# How does the hyperplane spacing of a congruential generator respond to a change of dimension, modulus or multiplier?

## Question

I generate trial insertions of a rigid water molecule in a cubic box of edge $L$ = 3 nm with the generator

$$x_{n+1}=a\,x_n \bmod m,\qquad m=2^{31}-1,\qquad a=16807,$$

started from a seed $0<x_0<m$. Each trial takes $d=6$ successive numbers $u_k=x_{n+k}/m$, with $k=0,\dots,5$. The position is $L(u_0,u_1,u_2)$, and the Euler angles follow from $\phi=2\pi u_3$, $\cos\theta=2u_4-1$ and $\psi=2\pi u_5$.

The points $\mathbf u$ lie on parallel hyperplanes in the unit cube. Does the largest spacing of these hyperplanes grow or shrink, and by what factor, if I make one of the following changes at a time?

1. I draw a seventh number per trial for the acceptance test.
2. I drop the orientation and keep the three position numbers.
3. I raise the modulus to $2^{61}-1$ and keep the multiplier.
4. I switch to RANDU, which has $a=2^{16}+3$, $m=2^{31}$ and an odd seed.
5. I add an increment, $x_{n+1}=(a x_n+c)\bmod m$ with $c=12345$.

How can I predict each answer before calculating it?

## Answer

The spacing is the reciprocal length of the shortest nonzero vector of an integer lattice. The density of that lattice gives a prediction, and a basis of short vectors gives the value.

### The lattice and the spectral test

Put $\mathbf g=(1,a,\dots,a^{d-1})$. Since $x_{n+k}\equiv a^k x_n \pmod m$, every $d$-tuple belongs to the lattice $\Lambda=\mathbb Z\,\mathbf g/m+\mathbb Z^d$. Its dual consists of the vectors that have an integer scalar product with every point of $\Lambda$:

$$\Lambda^*=\{\mathbf h\in\mathbb Z^d:\ h_0+h_1a+\dots+h_{d-1}a^{d-1}\equiv0 \pmod m\}.\tag{1}$$

The congruence leaves $h_1,\dots,h_{d-1}$ free and fixes $h_0$ modulo $m$, so $\Lambda^*$ has one point per volume $m$.

Each nonzero $\mathbf h\in\Lambda^*$ places all tuples on the hyperplanes $\mathbf h\cdot\mathbf u=\text{integer}$. These are $1/|\mathbf h|$ apart, where $|\mathbf h|$ is the Euclidean length. Conversely, a family of equidistant parallel hyperplanes that covers $\Lambda$ has a member through the origin and therefore has this form. The largest spacing is

$$\Delta=\frac1{\nu_d},\qquad \nu_d=\min_{\mathbf h\in\Lambda^*,\ \mathbf h\ne0}|\mathbf h|.\tag{2}$$

Finding $\nu_d$ is the spectral test. For a Monte Carlo average it has a direct meaning: the function $\cos(2\pi\,\mathbf h\cdot\mathbf u)$ integrates to zero over the cube, yet equals 1 in every trial. Further trials leave this error unchanged, and $\Delta$ is the longest wavelength of such a wave belonging to $\Lambda^*$.

### Marsaglia's bound

With $a$ coprime to $m$ and a nonzero seed, no $x_n$ vanishes, so the tuples lie in the open cube. There $\mathbf h\cdot\mathbf u$ ranges over an open interval with integer ends and length $\|\mathbf h\|_1=\sum_k|h_k|$. The number of hyperplanes that meet the open cube is thus $N=\|\mathbf h\|_1-1$.

By Minkowski's theorem, a closed convex body that is symmetric about the origin and has volume at least $2^dm$ contains a nonzero point of $\Lambda^*$. The body $\|\mathbf h\|_1\le R$ has volume $(2R)^d/d!$, which reaches $2^dm$ at $R=(d!\,m)^{1/d}$. Some family therefore covers all tuples with

$$N<M_d=(d!\,m)^{1/d}\tag{3}$$

hyperplanes, which is Marsaglia's bound. The same theorem applied to a ball gives

$$\nu_d\le 2\left(\frac{m}{V_d}\right)^{1/d},\qquad V_d=\frac{\pi^{d/2}}{\Gamma(d/2+1)}.\tag{4}$$

Both bounds scale as $m^{1/d}$. Define a shape factor $q$ by $\nu_d=q\,m^{1/d}$. With primes marking the changed generator,

$$\frac{\Delta'}{\Delta}=\frac{q}{q'}\,\frac{m^{1/d}}{(m')^{1/d'}}.\tag{5}$$

Setting $q'=q$ gives what I call the *scaling prediction*. The calculation then supplies the remaining factor $q/q'$.

### How to prove that a vector is shortest

Take $d$ integer vectors $\mathbf b_1,\dots,\mathbf b_d$ that satisfy (1) and form the rows of a matrix $B$ with $|\det B|=m$. They generate a sublattice with the same cell volume as $\Lambda^*$, so they are a basis of it.

Let $\ell_j$ be the length of the part of $\mathbf b_j$ perpendicular to all earlier rows. Then $\ell_j^2=D_j/D_{j-1}$, where $D_j$ is the leading $j\times j$ minor of $BB^{\mathsf T}$ and $D_0=1$. If $z_j$ is the last nonzero coefficient of a lattice vector $\sum_i z_i\mathbf b_i$, that vector has a component of length $|z_j|\ell_j\ge\ell_j$ along this perpendicular direction. Hence **if no $\ell_j$ is below $\ell_1=|\mathbf b_1|$, the first row is a shortest vector.**

The bases below result from the rows $(m,0,\dots,0)$, $(-a,1,0,\dots,0)$, …, $(0,\dots,0,-a,1)$ by integer row operations. Each satisfies (1) and has $|\det B|=m$ for its own modulus.

### Your present generator

For $m=2^{31}-1$ and $d=6$, Eq. (3) gives $M_6$ = 107.5, and Eq. (4) gives $\nu_6\le$ 54.6. A basis is

$$B=\begin{pmatrix}
-19&2&13&17&-6&6\\
-11&5&-17&-5&5&22\\
-3&-16&-21&6&-21&11\\
-13&-16&-6&2&25&-21\\
-6&23&-18&-10&-14&-20\\
15&31&-11&36&3&-4
\end{pmatrix}.$$

Its lengths $\ell_j$ are 29.9, 31.1, 33.5, 37.9, 38.5 and 47.3. The first is the smallest, so $\nu_6$ = 29.9. The reference spacing is $\Delta_0$ = 0.0334, with $q$ = 0.833 and 62 hyperplanes in this family.

Let $\mathbf h$ be the first row. Moving the molecule at fixed orientation along $(h_0,h_1,h_2)$ crosses one hyperplane every $L/\sqrt{h_0^2+h_1^2+h_2^2}$ = 0.130 nm.

### 1. A seventh number

**Reasoning.** Appending a zero to a solution of (1) gives a solution of the same length in the next dimension. Thus $\nu_{d+1}\le\nu_d$, and the spacing cannot shrink. The scaling prediction is growth by $m^{1/6-1/7}=m^{1/42}$ = 1.67.

**Calculation.** A basis for $d=7$ is

$$B=\begin{pmatrix}
4&0&2&9&10&3&8\\
-6&-4&5&7&-8&0&17\\
4&19&0&-4&-7&9&2\\
-13&-5&13&-7&-3&11&5\\
-9&3&-6&-2&18&-12&2\\
6&-7&0&-24&3&5&5\\
-11&5&-17&-5&5&22&0
\end{pmatrix}.$$

Here $\ell_1$ = 16.6 and the smallest of the other $\ell_j$ is 20.7, so $\nu_7$ = 16.6. The spacing **grows by a factor of 1.81**. This exceeds the prediction because $q$ falls to 0.769. The last component of the shortest vector is nonzero, so the new family ties the acceptance number to the proposed position and orientation.

### 2. Position without orientation

**Reasoning.** The same padding argument gives $\nu_3\ge\nu_6$, so the spacing cannot grow. The scaling prediction is a reduction by $m^{1/3-1/6}=m^{1/6}$ = 35.9.

**Calculation.** A basis for $d=3$ is

$$B=\begin{pmatrix}
90&-44&631\\
1045&1199&228\\
-1582&1399&266
\end{pmatrix}.$$

Here $\ell_1$ = 638.9 and the smaller of the other two lengths is 1580.4, so $\nu_3$ = 638.9. The spacing **shrinks by a factor of 21.4**, less than predicted because $q$ falls to 0.495.

In the box these planes are $L/\nu_3$ = 4.70 pm apart. The positions in your six-number trials are successive triples too, so they lie on the same planes. The wider spacing found in six dimensions is therefore a correlation between position and orientation.

### 3. A larger modulus

**Reasoning.** At fixed $q$, halving the spacing in six dimensions takes six more bits of modulus. Thirty more bits predict a reduction by a factor of 32. Equation (4) bounds $\nu_6$ from above, so here the predicted sign, as well as the size, rests on the premise $q'=q$.

**Calculation.** For $m=2^{61}-1$ a basis is

$$B=\begin{pmatrix}
107&-184&-573&-409&-68&583\\
-875&-178&-145&271&533&392\\
892&-588&297&216&13&298\\
399&21&-444&-191&204&-987\\
844&-192&138&-622&1028&41\\
461&1458&-881&788&-42&83
\end{pmatrix}.$$

Here $\ell_1$ = 941.0 and the smallest of the others is 992.7, so $\nu_6$ = 941.0. The spacing **shrinks by a factor of 31.5**, close to the prediction because $q$ = 0.819 is nearly unchanged.

The vector $(-a,1,0,0,0,0)$ satisfies (1) for every modulus, so $\nu_6\le\sqrt{a^2+1}$. With this multiplier, no modulus can reduce the spacing by more than a factor of 561.8.

### 4. RANDU

**Reasoning.** The modulus changes by one unit, so the scaling prediction for $\Delta'/\Delta_0$ is 1. The multiplier, however, obeys $(a-3)^2=2^{32}\equiv0\pmod{2^{31}}$, which gives

$$x_{n+2}\equiv6x_{n+1}-9x_n\pmod{2^{31}}.$$

Thus $(9,-6,1)$ is a dual vector, with squared length 118. The combination $9u_0-6u_1+u_2$ is an integer strictly between $-6$ and $10$. All triples lie on 15 planes spaced $1/\sqrt{118}$ apart. Padding with zeros carries this family into six dimensions, so the spacing must grow by a factor of at least 2.75.

**Calculation.** Write $h(t)=\sum_{k=0}^5h_kt^k$. Expansion about $t=3$ turns (1) into

$$h(3)+2^{16}h'(3)\equiv0\pmod{2^{31}},$$

where $h'$ is the derivative. It suffices to search the vectors with $|\mathbf h|^2\le118$. For these the Cauchy–Schwarz inequality gives $|h(3)|\le2799<2^{16}$ and $|h'(3)|\le4563<2^{15}$. The congruence then forces first $h(3)=0$ and next $h'(3)=0$.

Hence $h(t)=(t-3)^2p(t)$ with an integer polynomial $p$, and $h_k=9p_k-6p_{k-1}+p_{k-2}$, with $p_k=0$ for negative $k$. For $d=3$ the polynomial $p$ is constant, so $\nu_3=\sqrt{118}$.

For $d=6$, dividing out powers of $t$ and choosing the sign preserve the length and make $p_0>0$. The length limit then requires $p_0=1$ and $p_1\in\{0,1\}$, and for $p_1=1$ it requires $p_2\in\{0,1\}$. Three cases remain:

- For $p_1=0$, the squared length is at least $9^2+6^2+1^2$ = 118.
- For $p_1=p_2=1$, it is at least $9^2+3^2+4^2+4^2$ = 122.
- For $p_1=1$ and $p_2=0$, it is at least $9^2+3^2+5^2+1^2$ = 116, which $p=1+t$ attains.

A shortest vector is therefore $(9,3,-5,1,0,0)$, and $\nu_6=\sqrt{116}$. The spacing **grows by a factor of 2.78**. This family has 17 hyperplanes, so the family with the widest spacing need not be the one with the fewest members.

### 5. An increment

**Reasoning.** Iteration gives $x_{n+k}\equiv a^kx_n+c\,s_k\pmod m$, with $s_0=0$ and $s_{k+1}=as_k+1$. The added vector $c\,\mathbf s/m$ is the same for every tuple. It translates the lattice, so the spacing **does not change**.

**Calculation.** For the shortest vector of your present generator, $\mathbf h\cdot\mathbf u$ now equals an integer plus $\delta$, where $\delta$ is the fractional part of $c\,\mathbf h\cdot\mathbf s/m$. Your increment gives $\delta$ = 0.292. Since $\delta\ne0$, the interval of length $\|\mathbf h\|_1$ contains 63 such values, one more than before. The test wave equals $\cos2\pi\delta$ = −0.260 in every trial, while its integral remains zero.

### The five responses

In the table, $N$ counts the hyperplanes of the widest-spaced family found above, and $M_d$ is the value of (3).

The calculated spacings for $a$ = 16807 (points) stay within a factor of 2 of the scaling prediction $\Delta=1/(q\,m^{1/d})$, drawn against $d$ for both moduli with $q$ held at 0.833. RANDU lies well above the curve for $m=2^{31}-1$ despite its almost equal modulus, and its spacing is nearly the same in three and six dimensions. The horizontal line marks $1/\sqrt{a^2+1}$ for your multiplier: no modulus brings the spacing below it, so the prediction must fail where a curve passes under this line.

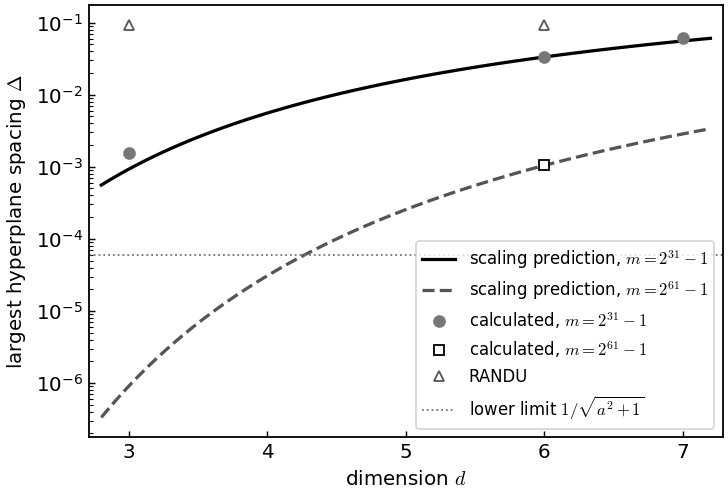

| Case | $\Delta'/\Delta_0$, scaling prediction | $\Delta'/\Delta_0$, calculated | $q$ | $N$ | $M_d$ |
|---|---|---|---|---|---|
| Present generator | 1 | 1 | 0.833 | 62 | 107.5 |
| $d=7$ | 1.67 | 1.81 | 0.769 | 35 | 72.8 |
| $d=3$ | 0.0278 | 0.0468 | 0.495 | 764 | 2344.4 |
| $m=2^{61}-1$ | 0.0312 | 0.0318 | 0.819 | 1923 | 3441.1 |
| RANDU, $d=6$ | 1 | 2.78 | 0.300 | 17 | 107.5 |
| Increment added | 1 | 1 | 0.833 | 63 | 107.5 |